Temperature and radius of a gadolinium plasma from its spectral purity

THE PROBLEM

An optically thick gadolinium plasma radiates into a band centred at λ = 6.7 nm with full relative width b = Δλ/λ = 0.6 percent. A second band, centred at 2λ = 13.4 nm, has the same relative width. The readings below were made for this exercise and rounded as data are. They refer to one instant and to emission from the whole surface into all outward directions.

Total radiated power: P_tot = 1.24 × 10⁸ W, standard error 2 percent
Power in the band at λ: P₁ = 4.28 × 10⁵ W, standard error 1.5 percent
Power in the band at 2λ: P₂ = 1.3 × 10⁵ W, standard error 20 percent

The three errors are independent; λ and b are taken as free of error. Infer the temperature and the radius of the plasma, with their standard errors. How close is its spectral purity to the largest value a blackbody can give?

The model is a sphere of radius R whose surface emits as a blackbody of one temperature at every wavelength. Temperature is written as an energy, θ = k_B T. The bands are treated to lowest order in b, so the spectrum at the centre is multiplied by the width.

STEP 1. FROM PLANCK'S LAW TO PURITY

Let x = hc/(λθ). The flux leaving the surface per unit wavelength is

F_λ = (2πhc²/λ⁵) / (eˣ − 1).

The band flux is bλF_λ. Substituting 1/λ = xθ/(hc) turns it into

bλF_λ = [2πθ⁴/(h³c²)] b x⁴/(eˣ − 1).

The total flux is the same prefactor times ∫₀^∞ x³/(eˣ − 1) dx = π⁴/15. The area of the sphere cancels in the ratio, and the spectral purity is

η = P₁/P_tot = (15/π⁴) b g(x), with g(x) = x⁴/(eˣ − 1).

Pause and predict: how many temperatures fit one value of η?

STEP 2. THE MAXIMUM AND THE TWO ROOTS

The logarithmic slope of g answers the question:

s(x) = d ln g/d ln x = 4 − x/(1 − e⁻ˣ).

The term x/(1 − e⁻ˣ) grows steadily from 1 to infinity, because its derivative has the sign of 1 − (1 + x)e⁻ˣ, which is positive for x > 0. Hence s changes sign once, from plus to minus, and g has a single maximum at

x* = 4(1 − e^(−x*)), so x* = 3.921.

For this band the maximum lies at θ* = hc/(λx*) = 47.2 eV, where

η_max = 0.442 percent.

Since g vanishes at both ends, every positive η below η_max fits two temperatures, one on each side of θ*.

The readings give η = 0.345 percent, below the maximum. Solving (15/π⁴) b g(x) = η numerically gives two candidates:

Hot root: x = 2.64, θ = 70.0 eV
Cold root: x = 5.52, θ = 33.5 eV

Pause and predict: which root sends relatively more power into the band at 2λ?

STEP 3. THE SECOND BAND CHOOSES

At 2λ the argument is x/2. With equal relative widths,

P₁/P₂ = g(x)/g(x/2) = 16(e^(x/2) − 1)/(eˣ − 1) = 16/(e^(x/2) + 1).

This ratio falls steadily as x grows, so the cold root has the larger share at 2λ. From the measured P₁, the two roots predict

Hot root: P₂ = 1.27 × 10⁵ W
Cold root: P₂ = 4.49 × 10⁵ W

These predictions carry errors of their own. Write δ for a small error. From δ ln x = (δ ln P₁ − δ ln P_tot)/s and q = (x/2)/(1 + e^(−x/2)), which is minus the logarithmic slope of P₁/P₂, it follows that

δ ln P₂(predicted) = (1 + q/s) δ ln P₁ − (q/s) δ ln P_tot.

Adding the independent contributions in quadrature, together with the error of the reading P₂, puts the hot prediction 0.11 and the cold prediction 10 combined standard errors from the reading. The hot root is accepted and the cold root rejected.

Temperature θ is varied in the figure, with λ = 6.7 nm and b = 0.6 percent held fixed; the curves give the blackbody fraction of the total power in each band, and the horizontal lines give the measured fractions. The curve for λ meets its reading at both 33.5 eV and 70.0 eV. Of these two temperatures, only the hotter also brings the curve for 2λ close to its reading.

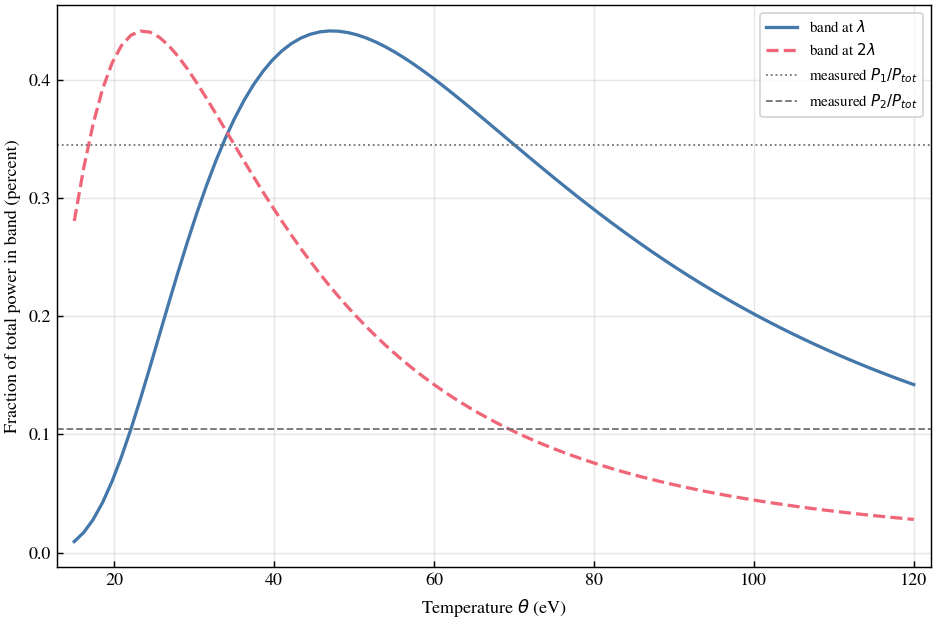

STEP 4. THE RADIUS

The Stefan–Boltzmann law for the sphere, P_tot = 4πR²σ(θ/k_B)⁴, gives

R = [P_tot/(4πσ)]^(1/2) (k_B/θ)² = 20.0 µm.

Pause and predict: if P_tot was read too high, is the inferred R too large or too small?

STEP 5. HOW THE ERRORS CARRY THROUGH

At fixed λ, θ is proportional to 1/x. To first order,

δ ln θ = −(δ ln P₁ − δ ln P_tot)/s.

At the hot root s = 1.16. With relative standard errors u₁ and u_tot, the purity has the relative error

u_η = (u₁² + u_tot²)^(1/2) = 2.50 percent,

and the temperature has u_θ = u_η/|s| = 2.16 percent.

For the radius, δ ln R = ½ δ ln P_tot − 2 δ ln θ. Inserting δ ln θ gives

δ ln R = (2/s) δ ln P₁ + (½ − 2/s) δ ln P_tot.

The coefficients are 1.73 for P₁ and −1.23 for P_tot. The second is negative: a P_tot read too high makes the inferred radius too small. It lowers η, which on the hot side raises θ, and the factor θ⁻² outweighs the direct factor P_tot^(1/2).

The relative error of R is therefore

u_R = [(2/s)² u₁² + (½ − 2/s)² u_tot²]^(1/2) = 3.58 percent.

Treating θ and P_tot as independent would give 4.44 percent. That is too large here, because the two effects of the shared reading P_tot partly cancel.

Pause and predict: what happens to the temperature error if the plasma sits at θ*?

STEP 6. AT MAXIMUM PURITY, THE PURITY LOSES ITS FIRST-ORDER SENSITIVITY TO TEMPERATURE

At θ* the slope s is zero and the first-order formula for u_θ diverges. The next order is needed. Differentiating s and using e^(−x*) = 1 − x*/4 gives

ds/d ln x = −4(x* − 3) at x = x*.

Hence, to second order in ln(θ/θ*),

ln(η/η_max) = −2(x* − 3) [ln(θ/θ*)]².

A purity lower than the maximum by a small relative amount u_η corresponds to

|ln(θ/θ*)| = {u_η/[2(x* − 3)]}^(1/2).

With the same u_η as above, this is 11.7 percent, on either side of θ*. The temperature uncertainty now scales as the square root of the purity error. The ratio P₁/P₂ keeps a nonzero slope −q at x*, so it still determines the temperature there to first order.

ANSWER

θ = 70.0 eV, with standard error 1.5 eV
R = 20.0 µm, with standard error 0.71 µm
η/η_max = 0.782, with standard error 0.020

The plasma is hotter than the temperature of greatest purity. Within the model, cooling it to θ* = 47.2 eV would raise the in-band fraction by a factor 1.28. At fixed R the total power would fall by the factor (θ*/θ)⁴ = 0.206, so the in-band power itself would change by the factor 0.264: greater purity comes here with less in-band power.